Dear colleague,

Vibrational branching ratios depart from Franck-Condon values when the electronic transition amplitude changes along a vibrational coordinate. The six problems below derive that departure near a shape resonance and carry it to the $4\sigma_g$ ionization of CO$_2$, with its bending and antisymmetric-stretch modes.

Conventions: $E$ is the photoelectron kinetic energy, and all lines are compared at equal $E$. $\sigma_v$ is the angle-integrated cross section divided by its photon-energy prefactor. The neutral starts in its vibrational ground state $|0\rangle$; $|v^+\rangle$ is an ion vibrational state. Vibrational functions are real.

## Problem 1. From amplitude to centroid

In the adiabatic-nuclei picture $\sigma_v=|\langle v^+|D(E,R)|0\rangle|^2$. Let $D$ be linear in $R$ over the vibrational range. Find $\sigma_v/\sigma_0$ when $\langle v^+|0\rangle\neq0$.

**Solution.** Define the Franck-Condon factor and the R-centroid,

$$q_v=\langle v^+|0\rangle^2,\qquad R_{v0}=\frac{\langle v^+|R|0\rangle}{\langle v^+|0\rangle}.$$

Expand about $R_{00}$: $D=D_0[1+L(R-R_{00})]$, where $L=d\ln D/dR$ at $R_{00}$ is complex. The matrix element is $D_0\langle v^+|0\rangle[1+L(R_{v0}-R_{00})]$, and for $v=0$ the bracket is 1. Hence

$$\frac{\sigma_v}{\sigma_0}=\frac{q_v}{q_0}\,|1+L(R_{v0}-R_{00})|^2 .$$

For $|L(R_{v0}-R_{00})|\ll1$ the square may be dropped:

$$\frac{\sigma_v}{\sigma_0}\simeq\frac{q_v}{q_0}\left[1+2\,\mathrm{Re}(L)\,(R_{v0}-R_{00})\right].$$

## Problem 2. A displaced oscillator

Neutral and ion have equal frequencies and oscillator length $a$, with density $\propto e^{-(R-R_e)^2/a^2}$ in the neutral ground state. The ion minimum lies at $R_e+ad$. Find the centroid shift for $v=1$, and $\sigma_1/\sigma_0$ as $d\to0$.

**Solution.** With $x=(R-R_e)/a$, the product of the two ground-state functions is a Gaussian centred at $d/2$ with variance $1/2$. The $v=1$ ion function adds a factor $\sqrt2(x-d)$. Averaging over the Gaussian gives

$$\frac{\langle1^+|0\rangle}{\langle0^+|0\rangle}=-\frac{d}{\sqrt2},\qquad \frac{\langle1^+|x|0\rangle}{\langle0^+|0\rangle}=\sqrt2\left(\frac12-\frac{d^2}{4}\right).$$

Their quotient is $x_{10}=d/2-1/d$, while $x_{00}=d/2$. Thus $R_{10}-R_{00}=-a/d$, and Problem 1 gives

$$\frac{\sigma_1}{\sigma_0}=\frac{d^2}{2}\left|1-\frac{aL}{d}\right|^2=\frac12|d-aL|^2\;\to\;\frac12a^2|L|^2 .$$

The first-order formula would give zero in this limit. When the overlap vanishes, the whole intensity comes from the square, so one must return to the matrix element itself.

## Problem 3. The resonance

Let $D=A/[E-E_r(R)+i\Gamma/2]$, with $A$ and $\Gamma$ independent of $R$, and $E_r=C/R^2$ with $C>0$. Find $2\,\mathrm{Re}\,L$.

**Solution.** Differentiation gives $L=E_r'/(E-E_r+i\Gamma/2)$. With $\varepsilon=2(E-E_r)/\Gamma$,

$$2\,\mathrm{Re}\,L=\frac{4E_r'}{\Gamma}\,\frac{\varepsilon}{1+\varepsilon^2},\qquad E_r'=-\frac{2E_r}{R}.$$

This is a dispersive profile: zero at resonance, with extrema of magnitude $2|E_r'|/\Gamma$ at $\varepsilon=\pm1$. For the oscillator of Problem 2 with $d>0$, both $E_r'$ and $R_{10}-R_{00}$ are negative, so the first-order correction raises $\sigma_1/\sigma_0$ above the resonance and lowers it below.

## Problem 4. One quantum of bend or antisymmetric stretch

Take CO$_2$ linear and centrosymmetric in both states, with a totally symmetric neutral and a $\Sigma_g^+$ ion after removal of a $4\sigma_g$ electron. Place the resonance in the $\sigma_u$ continuum. How does $v=1$ acquire intensity?

**Solution.** Both modes are odd under inversion, so $\langle1^+|0\rangle=0$. The dipole operator requires an odd final state. With an even ion and one odd quantum, the electron must therefore leave in an even continuum. The $\sigma_u$ resonance can leak into $\sigma_g$ through the stretch and into $\pi_g$ through the bend.

Use a scaled coordinate $x$ with neutral density $\propto e^{-x^2}$; the bend has two, $x$ and $y$. Let the displaced resonance leak into the even continuum with amplitude $D_g=\lambda xD_u$, where $D_u$ is the amplitude of Problem 3, and likewise for $y$. Let $\beta$ be the ion-to-neutral frequency ratio of the mode. The $v=1$ ion function is $\sqrt{2\beta}\,x$ times the $v=0$ one, and $x^2$ averages to $1/(1+\beta)$ over the product of ground-state functions. So

$$\frac{\langle1^+|x|0\rangle^2}{\langle0^+|0\rangle^2}=\frac{2\beta}{(1+\beta)^2}.$$

Let other odd continua add a background to $v=0$, independent of energy and geometry and equal to $b$ times the resonant peak. Different continua add as intensities after angular integration. The resonant share of $\sigma_0$ is then

$$w(\varepsilon)=\frac{1}{1+b(1+\varepsilon^2)},$$

and to leading order in the displacement

$$\left.\frac{\sigma_1}{\sigma_0}\right|_{\rm stretch}=\frac{2\beta\lambda^2}{(1+\beta)^2}\,w,\qquad \left.\frac{\sigma_1}{\sigma_0}\right|_{\rm bend}=\frac{4\beta\lambda^2}{(1+\beta)^2}\,w .$$

The bend has twice the prefactor because its two components add. Both profiles are Lorentzians centred on the resonance, with half-width $\sqrt{(1+b)/b}$ in $\varepsilon$.

## Problem 5. Two quanta

Let $D_u$ depend on geometry through the end-to-end length $\ell$ alone, with $E_r\propto1/\ell^2$. The bend keeps both bond lengths fixed; the antisymmetric stretch lengthens one bond by as much as it shortens the other. Find $\sigma_2/\sigma_0$, taking the component without vibrational angular momentum for the bend, and $\beta\neq1$.

**Solution.** The stretch leaves $\ell$ and hence $D_u$ unchanged. Its ratio keeps the Franck-Condon value $\frac12[(1-\beta)/(1+\beta)]^2$.

For the bend, let $\phi$ be the deviation of the bond angle from $180^\circ$. Then $\ell\propto\cos(\phi/2)$ and $E_r\simeq E_r(0)(1+\phi^2/4)$. Write $\phi^2=\phi_0^2s$ with $s=x^2+y^2$. The slope is

$$\kappa=\frac{dE_r}{ds}=\frac{E_r(0)\,\phi_0^2}{4}.$$

Now $s$ takes the place of $R$ in Problem 1. The $v=2$ function is $(1-\beta s)$ times the $v=0$ one. Over the product of ground-state functions $s$ is exponentially distributed with mean $M=2/(1+\beta)$, so $s^2$ averages to $2M^2$. Therefore

$$\frac{q_2}{q_0}=\left(\frac{1-\beta}{1+\beta}\right)^2,\qquad s_{20}-s_{00}=\frac{M-2\beta M^2}{1-\beta M}-M=-\frac{4\beta}{1-\beta^2}.$$

Only the resonant share $w$ carries the correction. With $\varepsilon$ measured from $E_r$ at $s_{00}$, Problem 3 gives

$$\left.\frac{\sigma_2}{\sigma_0}\right|_{\rm bend}\simeq\left(\frac{1-\beta}{1+\beta}\right)^2\left[1-\frac{16\beta\kappa}{\Gamma(1-\beta^2)}\,\frac{\varepsilon\,w(\varepsilon)}{1+\varepsilon^2}\right].$$

## Problem 6. Numbers for a CO$_2$ model

Evaluate both modes at $\varepsilon=-1,0,1$. All parameters are assumed: $E_r(0)$ = 20 eV, $\Gamma$ = 5 eV, $\phi_0$ = 0.13 rad, $b$ = 0.5, $\lambda$ = 0.2 for both modes, $\beta$ = 0.7 for the bend and 0.8 for the stretch.

**Solution.** The slope is $\kappa$ = 0.0845 eV. The Franck-Condon ratios $q_2/q_0$ are 0.0311 for the bend and 0.00617 for the stretch. In the table, $F$ is the bend's $\sigma_2/\sigma_0$ divided by its Franck-Condon ratio. The last column integrates the resonant amplitude over $s$ with $E_r$ linear in $s$, without expanding $D_u$.

| $\varepsilon$ | bend $\sigma_1/\sigma_0$ | stretch $\sigma_1/\sigma_0$ | $F$, first order | $F$, integrated |
|---|---|---|---|---|
| −1 | 0.0194 | 0.00988 | 1.09 | 1.10 |
| 0 | 0.0258 | 0.0132 | 1.00 | 1.04 |
| 1 | 0.0194 | 0.00988 | 0.907 | 0.917 |

The integrated $F$ differs from the first-order one by at most 4.2 % at these three energies. At $\varepsilon=0$ the first-order term vanishes, so the difference there comes from higher orders in $\kappa/\Gamma$.

As the energy rises through the resonance, $F$ swings from above the Franck-Condon value to below it; the first-order curve crosses at $\varepsilon=0$, the integrated one slightly higher in energy. Both are plotted against $\varepsilon$ for the bend, with $E_r(0)$ = 20 eV, $\Gamma$ = 5 eV, $\phi_0$ = 0.13 rad, $b$ = 0.5 and $\beta$ = 0.7 held fixed.

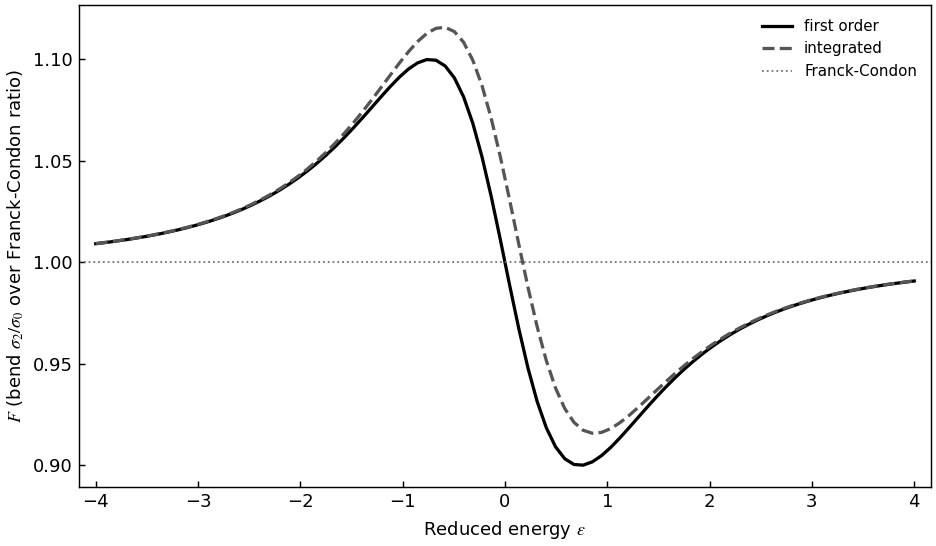

In this model the modes therefore have distinct signatures. One quantum of either gives a symmetric peak at the resonance, fed by the even continuum. To first order, two quanta of bend give a dispersive profile, enhanced below the resonance and reduced above it, with a strength proportional to $\kappa/\Gamma$ at fixed $\beta$ and $b$. Two quanta of antisymmetric stretch stay at the Franck-Condon ratio, because that motion leaves the end-to-end length unchanged.